# The Trott–Palmer expression for $R_{1\rho}$ under two-site exchange

## Premises and conventions

I consider uncoupled spins 1/2 that jump between two sites, A and B, in a radio-frequency field of constant amplitude. I want the decay rate $R_{1\rho}$ of the magnetisation locked along the effective field, and I start from four premises.

1. The jumps form a stationary Markov process. Each jump is instantaneous and leaves the spin orientation unchanged. The rate constants are $k_{AB}$ (from A to B) and $k_{BA}$, and I write $k\equiv k_{\rm ex}=k_{AB}+k_{BA}$. The equilibrium populations obey $p_A+p_B=1$ and $p_Ak_{AB}=p_Bk_{BA}$, so $k_{AB}=p_Bk$ and $k_{BA}=p_Ak$.
2. Between jumps the magnetisation obeys the Bloch equations. The longitudinal and transverse relaxation rates $R_1$ and $R_2$ are the same at both sites and contain no exchange contribution.
3. I work in the frame rotating with the carrier and make the rotating-wave approximation. The radio-frequency field lies along $x$ with amplitude $\omega_1>0$, and the resonance offsets of the sites are $\Omega_A$ and $\Omega_B$. All three are angular frequencies.
4. At $t=0$ the magnetisation lies along the population-averaged effective field and is shared between the sites in the ratio $p_A:p_B$.

The shift difference, the mean offset and the variance of the offset are

$$\Delta\omega=\Omega_B-\Omega_A,\qquad \bar\Omega=p_A\Omega_A+p_B\Omega_B,\qquad \Phi=p_Ap_B\Delta\omega^2 .$$

The effective fields at A, at B and at the mean offset have the magnitudes given by

$$\omega_A^2=\omega_1^2+\Omega_A^2,\qquad \omega_B^2=\omega_1^2+\Omega_B^2,\qquad \omega_e^2=\omega_1^2+\bar\Omega^2 .$$

I measure the tilt angle from the $z$ axis, so that $\sin\theta=\omega_1/\omega_e$ and $\cos\theta=\bar\Omega/\omega_e$. The lock axis is $\mathbf e=(\sin\theta,0,\cos\theta)$.

## The Bloch–McConnell equations

At offset $\Omega$ I write the precession as $\dot{\mathbf M}=(\omega_1,0,\Omega)\times\mathbf M$. The opposite sense of rotation follows from the reflection $y\to-y$ and has the same eigenvalues. Precession and relaxation together are described by

$$L(\Omega)=\begin{pmatrix}-R_2&-\Omega&0\\ \Omega&-R_2&-\omega_1\\ 0&\omega_1&-R_1\end{pmatrix},\qquad J=\frac{\partial L}{\partial\Omega}=\begin{pmatrix}0&-1&0\\1&0&0\\0&0&0\end{pmatrix}.$$

The Bloch equations also contain a constant term that drives each site toward its equilibrium magnetisation. I remove it by taking half the difference of two runs that start along $+\mathbf e$ and $-\mathbf e$: the constant term is the same in both and cancels. With $L_A=L(\Omega_A)$ and $L_B=L(\Omega_B)$, the difference obeys

$$\begin{aligned}\dot{\mathbf M}_A&=L_A\mathbf M_A-k\,(p_B\mathbf M_A-p_A\mathbf M_B),\\ \dot{\mathbf M}_B&=L_B\mathbf M_B+k\,(p_B\mathbf M_A-p_A\mathbf M_B).\end{aligned}\tag{1}$$

Exchange enters through a single combination of the two vectors. I therefore change variables to the total magnetisation and the imbalance,

$$\mathbf S=\mathbf M_A+\mathbf M_B,\qquad \mathbf d=p_B\mathbf M_A-p_A\mathbf M_B ,$$

with inverse $\mathbf M_A=p_A\mathbf S+\mathbf d$ and $\mathbf M_B=p_B\mathbf S-\mathbf d$. Adding the two equations (1) gives $\dot{\mathbf S}$, and combining them with weights $p_B$ and $-p_A$ gives $\dot{\mathbf d}$. Since $L_B-L_A=\Delta\omega\,J$, the result is

$$\frac{d}{dt}\begin{pmatrix}\mathbf S\\ \mathbf d\end{pmatrix}=\mathcal L\begin{pmatrix}\mathbf S\\ \mathbf d\end{pmatrix},\qquad \mathcal L=\begin{pmatrix}L(\bar\Omega)&-\Delta\omega\,J\\ -p_Ap_B\Delta\omega\,J&L(\tilde\Omega)-k\end{pmatrix}.\tag{2}$$

A scalar added to a matrix stands for that multiple of the identity. The new offset $\tilde\Omega=p_B\Omega_A+p_A\Omega_B$ is the mean with the weights interchanged, and I define $\tilde\omega^2=\omega_1^2+\tilde\Omega^2$. The change of variables is a similarity transformation, so (1) and (2) have the same eigenvalues. With the initial magnetisation normalised to one, premise 4 reads $\mathbf S(0)=\mathbf e$, $\mathbf d(0)=0$.

To return later to the site frequencies I need two identities. From the definitions,

$$\bar\Omega+\tilde\Omega=\Omega_A+\Omega_B,\qquad \bar\Omega\tilde\Omega=\Omega_A\Omega_B+\Phi ,$$

and hence $\Omega_A^2+\Omega_B^2=\bar\Omega^2+\tilde\Omega^2+2\Phi$. I insert these into the sum of $\omega_A^2$ and $\omega_B^2$ and into their product, $\omega_1^4+\omega_1^2(\Omega_A^2+\Omega_B^2)+(\Omega_A\Omega_B)^2$, and find

$$\begin{aligned}\omega_A^2+\omega_B^2&=\omega_e^2+\tilde\omega^2+2\Phi,\\ \omega_A^2\omega_B^2&=\omega_e^2\tilde\omega^2+2\Phi\,(\omega_1^2-\bar\Omega\tilde\Omega)+\Phi^2 .\end{aligned}\tag{3}$$

## The 6×6 determinant in closed form

A mode proportional to $e^{st}$ requires $P(s)=\det(s-\mathcal L)=0$. I abbreviate

$$\lambda_1=s+R_1,\qquad \lambda_2=s+R_2,\qquad \mu_1=\lambda_1+k,\qquad \mu_2=\lambda_2+k .$$

The two diagonal blocks of $s-\mathcal L$ have the determinants

$$\bar N=\lambda_1(\lambda_2^2+\bar\Omega^2)+\lambda_2\omega_1^2,\qquad \tilde N=\mu_1(\mu_2^2+\tilde\Omega^2)+\mu_2\omega_1^2 .$$

For $\tilde N\ne0$, the cofactors of the lower block give its inverse,

$$G=\frac1{\tilde N}\begin{pmatrix}\mu_1\mu_2+\omega_1^2&-\mu_1\tilde\Omega&\omega_1\tilde\Omega\\ \mu_1\tilde\Omega&\mu_1\mu_2&-\mu_2\omega_1\\ \omega_1\tilde\Omega&\mu_2\omega_1&\mu_2^2+\tilde\Omega^2\end{pmatrix}.$$

Schur's formula for a block determinant then gives $P=\tilde N\det\Sigma$, where $\Sigma=s-L(\bar\Omega)-\Phi\,JGJ$. The product $-JGJ$ has a vanishing third row and column. Its transverse block is that of $G$ with the two diagonal elements interchanged, because $G_{xy}=-G_{yx}$. Thus

$$\Sigma=\begin{pmatrix}\lambda_2+\dfrac{\Phi\mu_1\mu_2}{\tilde N}&\bar\Omega-\dfrac{\Phi\mu_1\tilde\Omega}{\tilde N}&0\\[2ex] -\bar\Omega+\dfrac{\Phi\mu_1\tilde\Omega}{\tilde N}&\lambda_2+\dfrac{\Phi(\mu_1\mu_2+\omega_1^2)}{\tilde N}&\omega_1\\[2ex] 0&-\omega_1&\lambda_1\end{pmatrix}.\tag{4}$$

The same elimination of $\mathbf d$, applied to the Laplace transform of (2), shows that the transform of $\mathbf S(t)$ is $\Sigma^{-1}\mathbf e$.

Expansion along the first row gives

$$\det\Sigma=\Sigma_{xx}(\lambda_1\Sigma_{yy}+\omega_1^2)+\lambda_1\Sigma_{xy}^2 .$$

I multiply by $\tilde N$ and sort by powers of $\Phi$. The term without $\Phi$ is $\bar N\tilde N$. The coefficient of $\Phi$ is

$$\mu_1\mu_2(\lambda_1\lambda_2+\omega_1^2)+\lambda_1\lambda_2(\mu_1\mu_2+\omega_1^2)-2\lambda_1\mu_1\bar\Omega\tilde\Omega .$$

The coefficient of $\Phi^2$ is $\lambda_1\mu_1[\mu_2(\mu_1\mu_2+\omega_1^2)+\mu_1\tilde\Omega^2]/\tilde N$, in which the bracket equals $\tilde N$ and cancels. Altogether,

$$P=\bar N\tilde N+\Phi\left[2\lambda_1\lambda_2\mu_1\mu_2+\omega_1^2(\lambda_1\lambda_2+\mu_1\mu_2)-2\lambda_1\mu_1\bar\Omega\tilde\Omega\right]+\Phi^2\lambda_1\mu_1 .\tag{5}$$

Both sides are polynomials in $s$, so (5) holds at the zeros of $\tilde N$ as well.

## Selecting the root and linearising

To identify the locked mode I first set $\Delta\omega=0$ and $R_1=R_2$, and write $\lambda$ for the common value of $\lambda_1$ and $\lambda_2$. Then (5) becomes

$$P=\lambda\,(\lambda^2+\omega_e^2)\,(\lambda+k)\left[(\lambda+k)^2+\tilde\omega^2\right].$$

The roots $\lambda=\pm i\omega_e$ describe precession about the effective field, and the three roots with real part $-k$ describe the decay of the imbalance. The remaining root, $\lambda=0$, is simple and has the eigenvector $\mathbf S=\mathbf e$, $\mathbf d=0$, which is my initial state. I define $-R_{1\rho}$ as the value of $s$ that continues this root when $\Delta\omega$ and $R_2-R_1$ are raised from zero.

At that root $\lambda_1=R_1-R_{1\rho}$ and $\lambda_2=R_2-R_{1\rho}$, and both start from zero. My first approximation is to drop from (5) all terms of second and higher order in $\lambda_1$ and $\lambda_2$. To this order

$$\bar N\tilde N\simeq k(k^2+\tilde\omega^2)(\lambda_1\bar\Omega^2+\lambda_2\omega_1^2),\qquad \mu_1\mu_2\simeq k^2+k(\lambda_1+\lambda_2),\qquad \lambda_1\mu_1\simeq k\lambda_1 ,$$

and the terms containing $\lambda_1\lambda_2$ drop out. What remains is $P\simeq c_0+c_1\lambda_1+c_2\lambda_2$, with

$$\begin{aligned}c_0&=\Phi\,\omega_1^2k^2,\\ c_1&=k\left[\bar\Omega^2(k^2+\tilde\omega^2)+\Phi(\omega_1^2-2\bar\Omega\tilde\Omega)+\Phi^2\right],\\ c_2&=k\,\omega_1^2\,(k^2+\tilde\omega^2+\Phi).\end{aligned}$$

The coefficient of $s$ is $c_1+c_2$, and the second identity in (3) collapses it:

$$c_1+c_2=k\left[\omega_e^2k^2+\omega_e^2\tilde\omega^2+2\Phi(\omega_1^2-\bar\Omega\tilde\Omega)+\Phi^2\right]=kW,\qquad W=\omega_e^2k^2+\omega_A^2\omega_B^2 .$$

Solving the linear equation for $-s$ gives

$$R_{1\rho}\simeq R_1+(R_2-R_1)\frac{c_2}{kW}+\frac{c_0}{kW}.\tag{6}$$

I call the last term $R_{\rm ex}$. Dividing its numerator and denominator by $\omega_e^2$ brings it to the form

$$R_{\rm ex}=\frac{\Phi\,\omega_1^2k}{W}=\frac{\sin^2\theta\;\Phi k}{\omega_A^2\omega_B^2/\omega_e^2+k^2}.\tag{7}$$

The weight of $R_2-R_1$ in (6) differs from $\sin^2\theta$. Using (3) once more, I find

$$\frac{c_2}{kW}-\sin^2\theta=\sin^2\theta\,\frac{\omega_e^2(k^2+\tilde\omega^2+\Phi)-W}{W}=\sin^2\theta\,\frac{\Phi\,(\bar\Omega^2+2\bar\Omega\tilde\Omega-\omega_1^2-\Phi)}{W}.$$

This difference shares the factor $\Phi\omega_1^2/W$ with $R_{\rm ex}$, so I can rewrite (6) as

$$R_{1\rho}\simeq R_1\cos^2\theta+R_2\sin^2\theta+(1+\varepsilon)R_{\rm ex},\qquad \varepsilon=\frac{R_2-R_1}{k}\,\frac{\bar\Omega^2+2\bar\Omega\tilde\Omega-\omega_1^2-\Phi}{\omega_e^2}.\tag{8}$$

My second approximation is to drop $\varepsilon$, which requires $|\varepsilon|\ll1$ and costs nothing when $R_1=R_2$. This gives the Trott–Palmer expression,

$$\boxed{R_{1\rho}\simeq R_1\cos^2\theta+R_2\sin^2\theta+\frac{\sin^2\theta\;p_Ap_B\,\Delta\omega^2\,k_{\rm ex}}{\omega_A^2\omega_B^2/\omega_e^2+k_{\rm ex}^2}}\tag{9}$$

Its range of validity is set by premises 1–4, the linearisation and $|\varepsilon|\ll1$.

## A bound on the linearisation error

For $R_1=R_2$ I can turn the linearisation into a checkable condition. Multiplying out (5) and using (3) gives $P=\sum_{n=0}^6a_n\lambda^n$, with

$$\begin{aligned}a_0&=\Phi\omega_1^2k^2,\qquad a_1=kW,\qquad a_2=W+2k^2(\omega_e^2+\Phi),\\ a_3&=k\,(k^2+\omega_A^2+\omega_B^2+2\omega_e^2+2\Phi),\\ a_4&=3k^2+\omega_A^2+\omega_B^2,\qquad a_5=3k,\qquad a_6=1 .\end{aligned}$$

All coefficients are positive for $\Delta\omega\neq0$, and $R_{\rm ex}=a_0/a_1$. Substituting $\lambda=-R_{\rm ex}\,\xi$ gives

$$\frac{P}{a_0}=1-\xi+\sum_{n=2}^6(-1)^n\eta_n\xi^n,\qquad \eta_n=\frac{a_nR_{\rm ex}^n}{a_0},\qquad \eta\equiv\sum_{n=2}^6\eta_n .\tag{10}$$

Suppose that $\eta\le1/20$. On the circle $|\xi-1|=2\eta$ in the complex plane, the linear part has modulus $2\eta$. The remaining sum has modulus at most $\eta(1+2\eta)^6\le\eta\,(11/10)^6<2\eta$. By Rouché's theorem the disc contains a single root, which is real because nonreal roots of a real polynomial come in conjugate pairs. If $\eta$ stays in this range while $\Delta\omega$ is raised from zero, this root is the continuation of $\lambda=0$, and

$$\left|\frac{R_{1\rho}-R_1}{R_{\rm ex}}-1\right|<2\eta\qquad(R_1=R_2,\ \eta\le1/20).\tag{11}$$

## Two limits of the denominator

**One dominant site.** The field vectors $(\omega_1,0,\Omega_A)$ and $(\omega_1,0,\bar\Omega)$ differ by $p_B\Delta\omega$ along $z$, so the triangle inequality gives $|\omega_A-\omega_e|\le p_B|\Delta\omega|$. For $p_A\gg p_B$, with $p_B|\Delta\omega|\ll\omega_e$, the ratio $\omega_A/\omega_e$ tends to one and

$$R_{\rm ex}\simeq\frac{\sin^2\theta\;p_Ap_B\Delta\omega^2k}{\omega_B^2+k^2}.\tag{12}$$

At fixed $\omega_1$, the quotient $R_{\rm ex}/\sin^2\theta$ is then a Lorentzian in the carrier frequency. It is centred on the resonance of the minor site, $\Omega_B=0$, and has the half-width $\sqrt{\omega_1^2+k^2}$.

**On resonance, fast exchange.** With the carrier at the mean shift, $\bar\Omega=0$, $\theta=\pi/2$ and $\omega_e=\omega_1$. The site offsets are $\Omega_A=-p_B\Delta\omega$ and $\Omega_B=p_A\Delta\omega$, and the denominator of (9) becomes

$$\frac{\omega_A^2\omega_B^2}{\omega_1^2}+k^2=k^2+\omega_1^2+(p_A^2+p_B^2)\Delta\omega^2+\frac{\Phi^2}{\omega_1^2}.\tag{13}$$

The third term is small against $k^2$ in fast exchange, $|\Delta\omega|\ll k$. The fourth is small against $k^2$ if the lock satisfies $\omega_1\gg\Phi/k$. Under these two conditions I obtain the Deverell expression,

$$R_{1\rho}\simeq R_2+R_D,\qquad R_D=\frac{p_Ap_B\Delta\omega^2k}{k^2+\omega_1^2}.\tag{14}$$

Its reciprocal is linear in $\omega_1^2$:

$$\frac1{R_{1\rho}-R_2}\simeq b+m\,\omega_1^2,\qquad b=\frac k\Phi,\qquad m=\frac1{\Phi k}.\tag{15}$$

Intercept and slope therefore give $k=\sqrt{b/m}$ and $\Phi=1/\sqrt{bm}$.

## Equal populations on resonance

For $p_A=p_B=1/2$ and $\bar\Omega=0$, the offset $\tilde\Omega$ vanishes too, and I can check (9) without linearising. In (4) the $x$ component decouples, $\tilde N=\mu_2(\mu_1\mu_2+\omega_1^2)$, and (5) splits into two cubics:

$$P=\left[\lambda_2(\mu_1\mu_2+\omega_1^2)+\Phi\mu_1\right]\left[\mu_2(\lambda_1\lambda_2+\omega_1^2)+\Phi\lambda_1\right].$$

The transform of the locked magnetisation $S_x$ is $1/\Sigma_{xx}$, with $\Sigma_{xx}=\lambda_2+\Phi\mu_1/(\mu_1\mu_2+\omega_1^2)$. Its poles are zeros of the first cubic, so

$$R_{1\rho}=R_2+\frac{\Phi\mu_1}{\mu_1\mu_2+\omega_1^2},\qquad \mu_{1,2}=k+R_{1,2}-R_{1\rho}.\tag{16}$$

The amplitude of the term $e^{-R_{1\rho}t}$ in $S_x(t)$ is the residue at this pole,

$$\mathcal A=\left(\frac{d\Sigma_{xx}}{ds}\right)^{-1}=\left[1+\frac{\Phi\,(\omega_1^2-\mu_1^2)}{(\mu_1\mu_2+\omega_1^2)^2}\right]^{-1}.\tag{17}$$

For $R_1=R_2$ I expand in $\Phi$ at fixed $k$ and $\omega_1$. Inserting $\mu_1=\mu_2\simeq k-R_D$ into (16), and using (13) with $(p_A^2+p_B^2)\Delta\omega^2=2\Phi$ in (7), gives

$$\frac{R_{1\rho}-R_2}{R_D}=1+\frac{\Phi\,(k^2-\omega_1^2)}{(k^2+\omega_1^2)^2}+O(\Phi^2),\qquad \frac{R_{\rm ex}}{R_D}=1-\frac{2\Phi}{k^2+\omega_1^2}+O(\Phi^2).$$

Since $|k^2-\omega_1^2|<k^2+\omega_1^2$, in this symmetric case and to this order (9) lies below the root of (16), and (14) lies closer to that root than (9) does.

The weak-lock limit shows why $\omega_1\gg\Phi/k$ was needed. As $\omega_1\to0$, both $c_0$ and $c_2$ vanish and the linearised root tends to $\lambda_1=0$. That is a zero of the second cubic and describes longitudinal relaxation, whereas (16) retains the exchange contribution $\Phi/\mu_2$.

## Numerical illustration: ring inversion of cyclohexane

I model the inversion as a two-state process that carries one uncoupled proton between an axial site A and an equatorial site B. I assume equal populations and an inversion rate constant $k_{\rm inv}=k_{AB}=k_{BA}$ of 5000 s⁻¹. I also assume a shift difference $\Delta\omega/2\pi$ of 200 Hz and relaxation rates $R_1$ = 1 s⁻¹ and $R_2$ = 2 s⁻¹. The numbers below are those of this model, not measured properties of cyclohexane.

The exchange rate is $k=2k_{\rm inv}$ = 10000 s⁻¹, so $\Delta\omega/k$ = 0.126 and $\Phi/k$ = 39.5 s⁻¹. By (14), $R_D$ falls to half of $\Phi/k$ at $\omega_1=k$, a lock amplitude $\omega_1/2\pi$ of 1592 Hz. I put the carrier midway between the two resonances and evaluate $R_{1\rho}$ at five lock amplitudes, with $\eta$ from (10) and $\mathcal A$ from (17).

| $\omega_1/2\pi$ (Hz) | Trott–Palmer (9) (s⁻¹) | Deverell (14) (s⁻¹) | Root of (16) (s⁻¹) | $\eta$ | $\mathcal A$ |
|---|---|---|---|---|---|
| 10 | 30.144 | 41.477 | 41.634 | 0.55 | 1.0040 |
| 200 | 40.528 | 40.865 | 41.012 | 0.014 | 1.0038 |
| 1000 | 30.144 | 30.304 | 30.338 | 0.0069 | 1.0012 |
| 2000 | 17.260 | 17.307 | 17.301 | 0.0027 | 0.9997 |
| 5000 | 5.629 | 5.632 | 5.631 | 4.3 × 10⁻⁴ | 0.9997 |

In every row the amplitude of the locked mode is within 1% of the initial magnetisation. In the last four rows $\eta<1/20$, and $|\varepsilon|$ is at most 1.25 × 10⁻⁴. There the exchange contribution $R_{1\rho}-R_2$ from (16) differs from $R_{\rm ex}$ by a fraction smaller than $2\eta$. In the first row $\omega_1$ is 1.6 times $\Phi/k$ and $\eta$ exceeds $1/20$; here (9) underestimates the exchange contribution by 29%.

The check of the linearised result (9) against the root of (16) extends over the whole range of lock amplitudes in the figure, which also shows (14), for equal populations on resonance with $k$ = 10000 s⁻¹, $\Delta\omega/2\pi$ = 200 Hz, $R_1$ = 1 s⁻¹ and $R_2$ = 2 s⁻¹. For $\omega_1\gg\Phi/k$ the three curves nearly coincide, and the exchange contribution falls to half near $\omega_1=k$. As $\omega_1$ is lowered through $\Phi/k$, (9) drops toward $R_2$, whereas (14) and the root of (16) stay on a plateau close to $R_2+\Phi/k$.

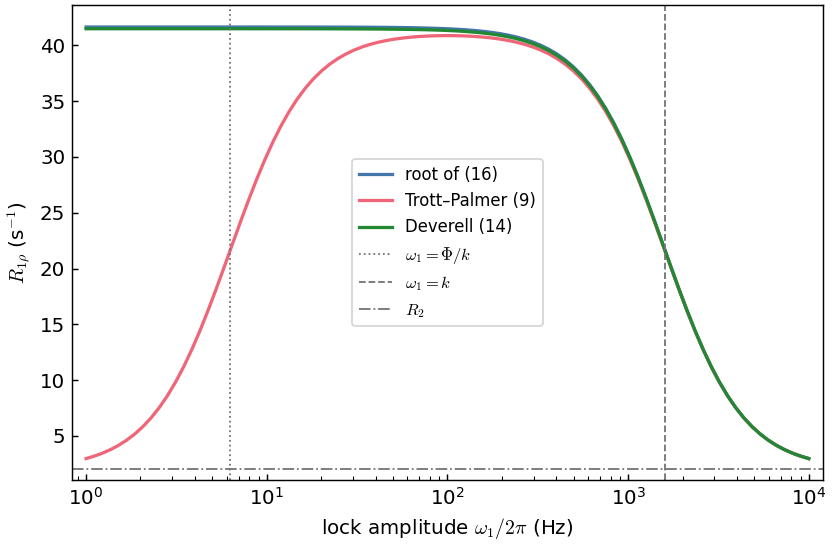

Finally I treat the roots of (16) at 200 Hz and 2000 Hz as readings, take $R_2$ as known, and pass the straight line (15) through them. Its intercept and slope give $k_{\rm inv}=\tfrac12\sqrt{b/m}$ = 4982 s⁻¹ and, through $\Delta\omega=2\sqrt\Phi$, a shift difference of 200.0 Hz. Both lie within 1% of the values I put into the model.